# Appendix A. Parameters of an AM1-type model of H₂ from its restricted potential curve

## A.1 The model and its closed-form curve

Each hydrogen atom carries a core of unit charge and one 1s Slater orbital of exponent $\zeta$. The cores are a distance $R$ apart, and the zero of energy is that of separated cores and electrons at rest. As in MNDO (modified neglect of diatomic overlap), the orbitals $\chi_A$ and $\chi_B$ are treated as orthonormal, and two-electron integrals containing the product $\chi_A\chi_B$ for one electron are set to zero. There remain the one-centre repulsion $g>0$ and the two-centre repulsion

$$\gamma(R)=\frac{\kappa}{\sqrt{R^2+(\kappa/g)^2}},\tag{A1}$$

where $\kappa=e^2/4\pi\varepsilon_0$ = 14.400 eV Å.

An electron has the energy $U$ on its own atom and is attracted to the other core with the energy $-\gamma$. The one-electron matrix therefore has the diagonal elements $U-\gamma$. Its off-diagonal element is taken as $\beta S$, where $\beta<0$ and $S$ is the overlap of the Slater orbitals,

$$S=e^{-p}\left(1+p+\tfrac13p^2\right),\qquad p=\zeta R.\tag{A2}$$

The cores repel with the energy $\gamma+C$. We take the AM1 form with one Gaussian term per atom,

$$C=X+KG,\qquad X=2\gamma e^{-\alpha R},\qquad G=\frac{2}{R}\,e^{-L(R-M)^2},\tag{A3}$$

with $\alpha>0$ and $L>0$. The amplitude $K$ is an energy times a length, and $K=0$ gives the MNDO form.

In the restricted solution two electrons of opposite spin occupy $(\chi_A+\chi_B)/\sqrt2$. Each has the one-electron energy $h=U-\gamma+\beta S$, and their repulsion is $J=(g+\gamma)/2$. The total energy $2h+J+\gamma+C$ is

$$E(R)=2U+\frac g2-\frac\gamma2+2\beta S+2\gamma e^{-\alpha R}+KG.\tag{A4}$$

As $R\to\infty$, the functions $\gamma$, $S$ and $G$ vanish and $E\to2U+g/2$. An isolated atom has the energy $U$, so the restricted curve ends $\Delta=g/2$ above two atoms. This offset is the repulsion $g$ multiplied by the probability $1/2$ that both electrons are on the same atom.

The cation at the same distance has the energy $h+\gamma+C$. With $a=(g-\gamma)/2$, the energy $W=E-2U$ relative to two atoms and the vertical ionisation energy $I=-h-J$ are

$$W=a+2\beta S+C,\qquad I=I_0-a-\beta S,\tag{A5}$$

where $I_0=-U$ is the ionisation energy of the atom.

## A.2 Data

The following values were made for this exercise. They are what a restricted calculation with the model would yield, rounded to 0.01 eV. The atom has $I_0$ = 11.40 eV, and the curve ends $\Delta$ = 6.40 eV above two atoms. At two distances the molecule gives:

| $i$ | $R_i$ (Å) | $I_i$ (eV) | $W_i$ (eV) |
|---|---|---|---|
| 1 | 0.70 | 14.80 | -4.81 |
| 2 | 1.20 | 11.93 | -2.35 |

The shape of the Gaussian is assumed, with $L$ = 5 Å⁻² and $M$ = 1.2 Å. The distances are taken as free of error, and the six energies are assigned independent errors with an assumed standard deviation $\sigma$ = 0.01 eV. The unknowns are $U$, $g$, $\beta$, $\zeta$, $\alpha$ and $K$. All results below are properties of this model.

## A.3 Inversion

**One-centre parameters.** The first two data give $U=-I_0$ = -11.40 eV and $g=2\Delta$ = 12.80 eV. Equation (A1) then gives $\gamma_1$ = 10.868 eV and $\gamma_2$ = 8.754 eV, which fix $a_1$ and $a_2$. Solving (A5) for $b_i=\beta S_i$ and $C_i$ separates the resonance term from the core term:

$$b_i=I_0-I_i-a_i,\qquad C_i=W_i+2(I_i-I_0)+a_i.\tag{A6}$$

The values are $b_1$ = -4.366 eV, $b_2$ = -2.553 eV, $C_1$ = 2.956 eV and $C_2$ = 0.733 eV.

**Resonance parameters.** The ratio $b_2/b_1=S(\zeta R_2)/S(\zeta R_1)$ is free of $\beta$. To see that it determines $\zeta$, define

$$s(p)=-\frac{d\ln S}{d\ln p}=\frac{p^2(1+p)}{3+3p+p^2},\qquad \frac{ds}{dp}=\frac{p\,(6+12p+6p^2+p^3)}{(3+3p+p^2)^2}>0.$$

Since $R_2>R_1$, we have $d\ln(S_2/S_1)/d\ln\zeta=-(s_2-s_1)<0$. The ratio thus falls monotonically from 1 to 0 as $\zeta$ runs from zero to infinity, and any value between these limits has one solution. The data give $b_2/b_1$ = 0.5847, whence $\zeta$ = 2.251 Å⁻¹ and $\beta=b_1/S_1$ = -6.202 eV.

**Core parameters.** Eliminating $K$ from $C_i=X_i+KG_i$ leaves

$$F(\alpha)\equiv\frac{2\gamma_1e^{-\alpha R_1}}{G_1}-\frac{2\gamma_2e^{-\alpha R_2}}{G_2}=\frac{C_1}{G_1}-\frac{C_2}{G_2}.\tag{A7}$$

The slope is $dF/d\alpha=-D/(G_1G_2)$, where

$$D=R_1X_1G_2-R_2X_2G_1.$$

Because $e^{-\alpha R_1}\ge e^{-\alpha R_2}$, the condition $R_1\gamma_1/G_1>R_2\gamma_2/G_2$ makes $D$ positive for all $\alpha\ge0$. It is met here, the two sides being in the ratio 1.47. Hence $F$ falls monotonically from $F(0)$ = 16.0 eV Å to zero. The right side of (A7) is 3.17 eV Å and lies in this range, so there is one solution: $\alpha$ = 2.896 Å⁻¹, with $K=(C_2-X_2)/G_2$ = 0.115 eV Å.

## A.4 Propagation of errors

We work to first order in the errors of the data. The first stage gives $\delta U=-\delta I_0$ and $\delta g=2\,\delta\Delta$. From (A1), $\partial\gamma/\partial g=(\gamma/g)^3\equiv t$, so that $\delta\gamma=2t\,\delta\Delta$ and $\delta a=(1-t)\,\delta\Delta$. Equation (A6) then yields

$$\delta b_i=\delta I_0-\delta I_i-(1-t_i)\,\delta\Delta,$$

$$\delta C_i=\delta W_i+2\,\delta I_i-2\,\delta I_0+(1-t_i)\,\delta\Delta.\tag{A8}$$

Logarithmic differentiation of $b_i=\beta S_i$ gives $\delta b_i/b_i=\delta\beta/\beta-s_i\,\delta\zeta/\zeta$. The two equations have the solution

$$\frac{\delta\zeta}{\zeta}=\frac{\delta b_1/b_1-\delta b_2/b_2}{s_2-s_1},\qquad \frac{\delta\beta}{\beta}=\frac{s_2\,\delta b_1/b_1-s_1\,\delta b_2/b_2}{s_2-s_1}.\tag{A9}$$

In the core term, an error in $\Delta$ also changes the prefactor $\gamma$ of $X$. Subtracting this change defines

$$\eta_i\equiv\delta C_i-4t_ie^{-\alpha R_i}\,\delta\Delta=-R_iX_i\,\delta\alpha+G_i\,\delta K,$$

from which

$$\delta\alpha=\frac{G_1\eta_2-G_2\eta_1}{D},\qquad \delta K=\frac{R_1X_1\eta_2-R_2X_2\eta_1}{D}.\tag{A10}$$

The denominators $s_2-s_1$ and $D$ both vanish as $R_2\to R_1$, so the errors of all four parameters grow without bound when the two distances merge.

Equations (A8)–(A10) have the form $\delta\theta_m=\sum_jA_{mj}\,\delta d_j$, where $\theta_m$ are the parameters and $d_j$ the data. The table lists $A_{mj}$ in the unit of the parameter per eV.

| Parameter | $I_0$ | $\Delta$ | $I_1$ | $I_2$ | $W_1$ | $W_2$ |
|---|---|---|---|---|---|---|
| $\beta$ (eV) | 0.67 | 0.27 | -2.48 | 1.81 | 0 | 0 |
| $\zeta$ (Å⁻¹) | 0.44 | -0.48 | 0.61 | -1.05 | 0 | 0 |
| $\alpha$ (Å⁻¹) | 0.60 | 0.15 | -1.19 | 0.58 | -0.59 | 0.29 |
| $K$ (eV Å) | -0.96 | 0.44 | -0.46 | 1.43 | -0.23 | 0.71 |

For independent errors the covariance of $\theta_m$ and $\theta_n$ is $\sigma^2\sum_jA_{mj}A_{nj}$. The resulting standard deviations follow, together with the assumed parameters from which the data were generated before rounding.

| Parameter | Inferred | Standard deviation | Assumed generating value |
|---|---|---|---|
| $U$ (eV) | -11.40 | 0.01 | −11.4 |
| $g$ (eV) | 12.80 | 0.02 | 12.8 |
| $\beta$ (eV) | -6.202 | 0.032 | −6.2 |
| $\zeta$ (Å⁻¹) | 2.251 | 0.014 | 2.25 |
| $\alpha$ (Å⁻¹) | 2.896 | 0.016 | 2.9 |
| $K$ (eV Å) | 0.115 | 0.020 | 0.12 |

Each generating value is recovered within one standard deviation. The correlation coefficient is -0.75 between $\beta$ and $\zeta$, and 0.38 between $\alpha$ and $K$.

The relative uncertainty of $K$ is 17 %, whereas the other five are below 1 %. By (A8), $C_2$ has the standard deviation $\sigma\sqrt{9+(1-t_2)^2}$ = 0.031 eV, while the Gaussian contributes $KG_2$ = 0.19 eV to it.

## A.5 Consequences for the curve and the Gaussian term

The inferred curve has a minimum at $R_e$ = 0.673 Å. Its depth is $D_e=-W(R_e)$ = 4.822 eV relative to two atoms, and $D_e+\Delta$ = 11.222 eV relative to the restricted limit. At fixed $R$ the error of the curve is

$$\delta W=\left(1-t+4te^{-\alpha R}\right)\delta\Delta+2\beta S\left(\frac{\delta\beta}{\beta}-s\,\frac{\delta\zeta}{\zeta}\right)-RX\,\delta\alpha+G\,\delta K,\tag{A11}$$

which reduces to $\delta W_i$ at $R=R_i$. Since $dW/dR=0$ at the minimum, a shift of $R_e$ does not contribute at first order, and $\delta D_e=-\delta W(R_e)$. Inserting (A9) and (A10) gives a standard deviation of 0.011 eV for $D_e$. Adding the five parameter contributions in (A11) in quadrature, as if they were independent, would give 0.067 eV. The correlations thus reduce the uncertainty of the depth by a factor of 6.2.

Which terms produce this minimum, and which carry the curve to its limit? The figure shows $W(R)$ and its three terms in (A5) for the inferred parameters and the assumed $L$ and $M$, together with the data $W_1$ and $W_2$ through which the curve passes. The well forms because the core repulsion $C$ dies away faster than the attractive resonance term $2\beta S$; at large $R$ only $a$ remains, and the curve rises slowly towards $\Delta$ = 6.40 eV, staying about $\gamma/2$ below it.

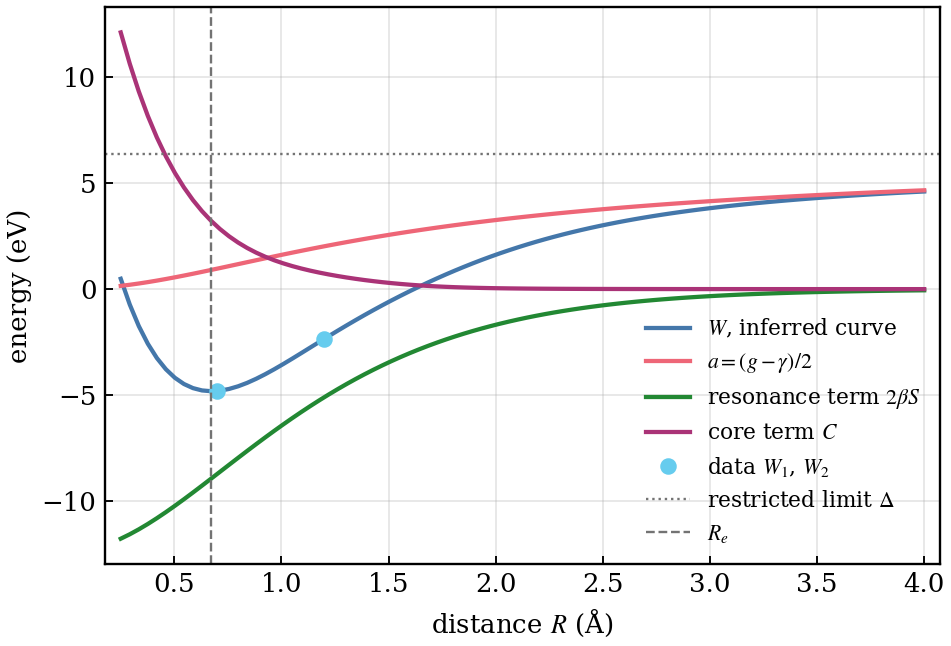

Any other pair $L$, $M$ that meets the conditions stated after (A7) reproduces the six data too, so these data do not test the assumed shape. The values of $U$, $g$, $\beta$ and $\zeta$ are independent of that shape, because they were obtained without (A3). A shift $\delta M$ at fixed data acts in (A10) as $\eta_i=-2LK(R_i-M)G_i\,\delta M$, which gives

$$\frac{\partial\alpha}{\partial M}=-\frac{2LKG_1G_2\,(R_2-R_1)}{D}.$$

This derivative equals −0.278 Å⁻². To first order, moving the assumed centre of the Gaussian by 0.058 Å therefore changes $\alpha$ by as much as its standard deviation from the data.